# Threshold shift and current step from one trapped electron

## Problem

A silicon n-channel transistor has a gate of width $W$ = 20 nm and length $L$ = 20 nm. Its gate insulator has an equivalent oxide thickness $t_\mathrm{ox}$ = 1 nm. A trap in the insulator is neutral when empty and carries the charge $-q$ when it has captured an electron. The temperature is $T$ = 300 K.

**Model**

- The electrostatics is one-dimensional. The trapped charge is smeared into a sheet of density $-q/(WL)$ at distance $x$ from the channel, so $x=0$ is an interface trap and $x=t_\mathrm{ox}$ lies at the gate.
- The insulator is a uniform layer of thickness $t_\mathrm{ox}$ with an assumed relative permittivity $\kappa_\mathrm{ox}$ = 3.9, which is also the reference value for the equivalent thickness.
- The inversion electrons form a sheet of zero thickness at the silicon surface. Their charge per area has magnitude $Q_i\propto\exp(\psi_s/\phi_t)$, where $\psi_s$ is the surface potential and $\phi_t=k_BT/q$.
- Below the sheet lies undoped silicon, down to a conducting ground plane at zero potential and at an assumed depth $d$ = 10 nm. The static dielectric constant of silicon is $\kappa_\mathrm{Si}$ = 11.7 (compiled value, Ioffe Institute, 300 K).
- The source is at zero potential and the drain voltage satisfies $V_D\ll\phi_t$. The mobility $\mu$ is constant and is not altered by the trap.

**Constants:** $q$ = 1.602 × 10⁻¹⁹ C, $k_B$ = 1.381 × 10⁻²³ J/K, $\varepsilon_0$ = 8.854 × 10⁻¹² F/m.

**Questions**

(a) Derive the threshold shift $\eta(x)$ caused by the capture of one electron. Evaluate it for $x=0$ and for $x$ = 0.4 nm. *(5 marks)*

(b) Derive $g_m/I$ as a function of the inversion charge, with $g_m=\partial I/\partial V_G$. Give its limit in weak inversion. *(5 marks)*

(c) For an interface trap, find the relative current change at fixed gate voltage, both to first order in $\eta$ and for the full shift. Use $V_G-V_T$ = −0.2 V, 0 V, 0.2 V and 0.4 V, where $V_T$ is the threshold with the trap empty. *(5 marks)*

(d) Express the first-order result for an interface trap through the mean number $N$ of inversion electrons. *(2 marks)*

(e) What side length must a square gate have if one interface electron is to lower the weak-inversion current by the fraction $p$ = 0.05, with all else unchanged? *(3 marks)*

## Solution

### (a) Threshold shift

Count the displacement $D$ as positive from the gate towards the silicon. Between the trap sheet and the silicon, Gauss's law gives

$$D_s=Q_i+C_d\,\psi_s,\qquad C_d=\frac{\kappa_\mathrm{Si}\varepsilon_0}{d},$$

because the field lines end either on the inversion sheet or on the ground plane.

Crossing the trap sheet towards the silicon changes $D$ by the sheet's charge density, $-q/(WL)$. On the gate side the displacement is therefore larger:

$$D_g=D_s+\frac{q}{WL}.$$

The gate-side segment has length $t_\mathrm{ox}-x$, and the channel-side segment has length $x$. Let the constant $V_0$ hold the contact potential between gate and silicon. With $C_\mathrm{ox}=\kappa_\mathrm{ox}\varepsilon_0/t_\mathrm{ox}$, the gate voltage is

$$V_G=V_0+\psi_s+\frac{D_g(t_\mathrm{ox}-x)+D_s x}{\kappa_\mathrm{ox}\varepsilon_0}
=V_0+\psi_s+\frac{D_s}{C_\mathrm{ox}}+\eta(x),$$

$$\boxed{\eta(x)=\frac{q}{C_\mathrm{ox}WL}\left(1-\frac{x}{t_\mathrm{ox}}\right)}$$

At a given $\psi_s$, and so at a given $Q_i$, the filled trap requires a gate voltage higher by $\eta(x)$. The whole characteristic, threshold included, moves by this amount towards positive gate voltage.

**Numbers.**

- Capacitance per area: $C_\mathrm{ox}$ = 0.0345 F/m².
- Gate area: $WL$ = 400 nm².
- Gate capacitance: $C_\mathrm{ox}WL$ = 1.38 × 10⁻¹⁷ F.
- Interface trap: $\eta_0=\eta(0)$ = (1.60 × 10⁻¹⁹ C)/(1.38 × 10⁻¹⁷ F) = **11.6 mV**.
- Trap at $x$ = 0.4 nm: $\eta$ = (11.6 mV) × (1 − 0.4 nm/1 nm) = **6.96 mV**.

### (b) Transconductance per current

Take the trap as empty and insert $D_s$ into the gate equation:

$$V_G=V_0+n\psi_s+\frac{Q_i}{C_\mathrm{ox}},\qquad n=1+\frac{C_d}{C_\mathrm{ox}}.$$

Define the dimensionless inversion charge $u=Q_i/(nC_\mathrm{ox}\phi_t)$, and let $\psi_T$ be the surface potential at which $u=1$. The exponential law then reads $\psi_s=\psi_T+\phi_t\ln u$. With the threshold convention $V_T=V_0+n\psi_T$,

$$V_G-V_T=n\phi_t\,(u+\ln u).$$

This is solved by the Lambert function $\mathcal W$, defined by $\mathcal W e^{\mathcal W}=z$:

$$u=\mathcal W\!\left(e^{(V_G-V_T)/(n\phi_t)}\right).$$

The current is $I=\mu W Q_i\,dV/dy$, where $V$ is the electron quasi-Fermi potential along the channel coordinate $y$. For $V_D\ll\phi_t$ the charge $Q_i$ is uniform along the channel, so $I=\mu(W/L)Q_iV_D$ and $I\propto u$. Differentiation of the gate relation gives

$$\frac{dV_G}{du}=n\phi_t\left(1+\frac1u\right),$$

$$\boxed{\frac{g_m}{I}=\frac{1}{u}\frac{du}{dV_G}=\frac{1}{n\phi_t(1+u)}}$$

In weak inversion, $u\ll1$, the ratio is flat at $1/(n\phi_t)$. Above threshold, $u\gg1$, it tends to $1/(n\phi_t u)=C_\mathrm{ox}/Q_i$ and falls as the inversion charge grows.

**Numbers.**

- Silicon capacitance per area: $C_d$ = 0.0104 F/m².
- Slope factor: $n$ = 1 + (0.0104 F/m²)/(0.0345 F/m²) = 1.30.
- Thermal voltage: $\phi_t$ = 25.9 mV, so $n\phi_t$ = 33.6 mV.
- Weak-inversion limit: $g_m/I\to$ 1/(33.6 mV) = **29.8 V⁻¹**.

### (c) Relative current change

At fixed $V_G$ the filled trap changes the current from $I(V_G)$ to $I(V_G-\eta)$. To first order in $\eta$,

$$\boxed{\frac{\Delta I}{I}\approx-\frac{g_m}{I}\,\eta=-\frac{\eta}{n\phi_t(1+u)}}$$

The minus sign belongs to electron capture in an n-channel device. Emission of the electron reverses the shift.

For the full shift, let $r$ be the ratio of the current after capture to the current before it. Subtracting the gate relations for $ru$ and $u$ gives

$$u(1-r)-\ln r=\frac{\eta}{n\phi_t},\qquad \frac{\Delta I}{I}=r-1.$$

The Lambert function gives the same ratio directly:

$$r=\frac{\mathcal W\!\left(e^{(V_G-V_T-\eta)/(n\phi_t)}\right)}{\mathcal W\!\left(e^{(V_G-V_T)/(n\phi_t)}\right)}.$$

For the interface trap, $\eta=\eta_0$:

| $V_G-V_T$ (V) | $u$ | $g_m/I$ (V⁻¹) | $\Delta I/I$, first order (%) | $\Delta I/I$, full shift (%) |
|---|---|---|---|---|
| −0.2 | 0.00260 | 29.7 | −34.4 | −29.1 |
| 0 | 0.567 | 19.0 | −22.0 | −20.5 |
| 0.2 | 4.46 | 5.45 | −6.33 | −6.29 |
| 0.4 | 9.64 | 2.80 | −3.24 | −3.24 |

As a worked entry, the first-order value in the last row is −(2.80 V⁻¹) × (11.6 × 10⁻³ V) = −0.0324.

The first-order drop is larger than the full drop in every row. The reason is the curvature

$$\frac{d^2u}{dV_G^2}=\frac{1}{(n\phi_t)^2}\frac{u}{(1+u)^3}>0.$$

The curve $u(V_G)$ lies above its tangent, so a finite step to lower gate voltage removes less current than the tangent predicts.

In the weak-inversion limit, $u\to0$, the equation for $r$ reduces to $r=e^{-\eta/(n\phi_t)}$, and

$$\frac{\Delta I}{I}=-\left(1-e^{-\eta/(n\phi_t)}\right).$$

For the interface trap the exponent is (11.6 mV)/(33.6 mV) = 0.345, which gives a plateau of **−29.2 %**. For the trap at $x$ = 0.4 nm the plateau is −18.7 %.

The drop shrinks above threshold for the full shift as well. At fixed $r<1$ the left side of the equation for $r$ grows with $u$, and at fixed $u$ it decreases with $r$. A larger $u$ therefore requires an $r$ closer to 1.

The relative current drop $-\Delta I/I$ is plotted against $V_G-V_T$ for the gate of 20 nm × 20 nm, with $t_\mathrm{ox}$ = 1 nm, $d$ = 10 nm and $T$ = 300 K held fixed. Each curve leaves its weak-inversion plateau near threshold and falls as the channel fills. For the interface trap, the first-order curve lies visibly above the full result in weak inversion and merges with it well above threshold, while the trap at $x$ = 0.4 nm gives a smaller drop throughout.

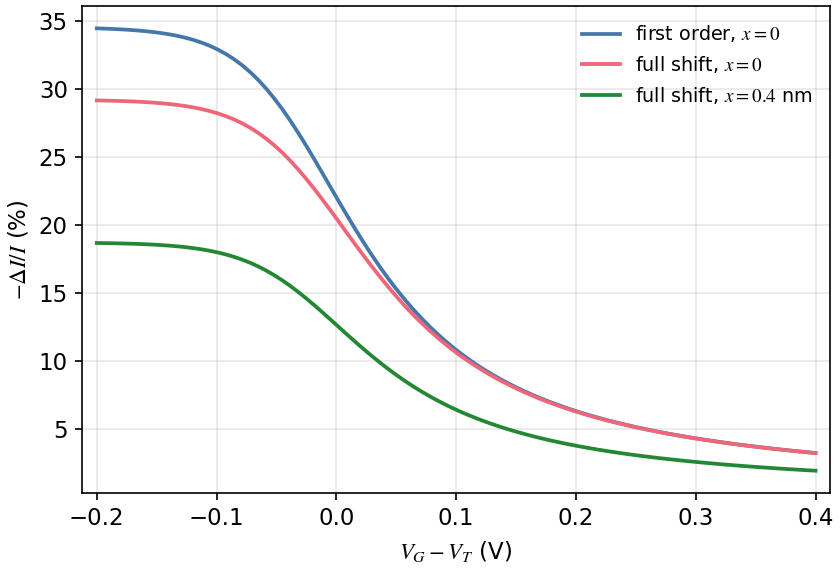

### (d) Result in terms of carrier number

The mean number of inversion electrons is $N=Q_iWL/q$. Define

$$N_0=\frac{n\phi_t\,C_\mathrm{ox}WL}{q}=\frac{n\phi_t}{\eta_0},$$

so that $N=uN_0$. The first-order result for $x=0$ becomes

$$\boxed{\frac{\Delta I}{I}\approx-\frac{1}{N+N_0}}$$

Here $N_0$ = (33.6 mV)/(11.6 mV) = 2.90. At $V_G-V_T$ = 0.4 V the channel holds $N$ = 27.9 electrons on average, and the formula gives −1/(27.9 + 2.90) = −3.24 %, in agreement with the table.

For $N\gg N_0$ the change tends to $-1/N$, which is the loss of one carrier out of $N$. For $N\ll N_0$ it tends to $-1/N_0$, which does not depend on the gate voltage.

### (e) Gate size for a prescribed current step

For a square gate of side $s$, the weak-inversion result for the full shift requires

$$1-\exp\!\left(-\frac{q}{C_\mathrm{ox}s^2\,n\phi_t}\right)=p.$$

Solving for the side length gives

$$s=\sqrt{\frac{q}{C_\mathrm{ox}\,n\phi_t\,\ln\dfrac{1}{1-p}}}.$$

The required threshold shift is $n\phi_t\ln[1/(1-p)]$ = (33.6 mV) × 0.0513 = 1.72 mV. The area is then

$s^2$ = (1.60 × 10⁻¹⁹ C)/[(0.0345 F/m²) × (1.72 × 10⁻³ V)] = 2690 nm²,

and the side length is $s$ = **51.9 nm**.

## Final answers

- (a) $\eta_0$ = 11.6 mV at the interface and 6.96 mV at $x$ = 0.4 nm.
- (b) $g_m/I=1/[n\phi_t(1+u)]$, with the weak-inversion limit 29.8 V⁻¹.
- (c) For the full shift, $\Delta I/I$ goes from −29.1 % at −0.2 V to −3.24 % at 0.4 V.
- (d) $\Delta I/I\approx-1/(N+N_0)$ with $N_0$ = 2.90.
- (e) $s$ = 51.9 nm.

The numbers in (b) to (e) belong to the model with the assumed $\kappa_\mathrm{ox}$ and $d$. Those in (a) depend on the assumed $\kappa_\mathrm{ox}$ but not on $d$.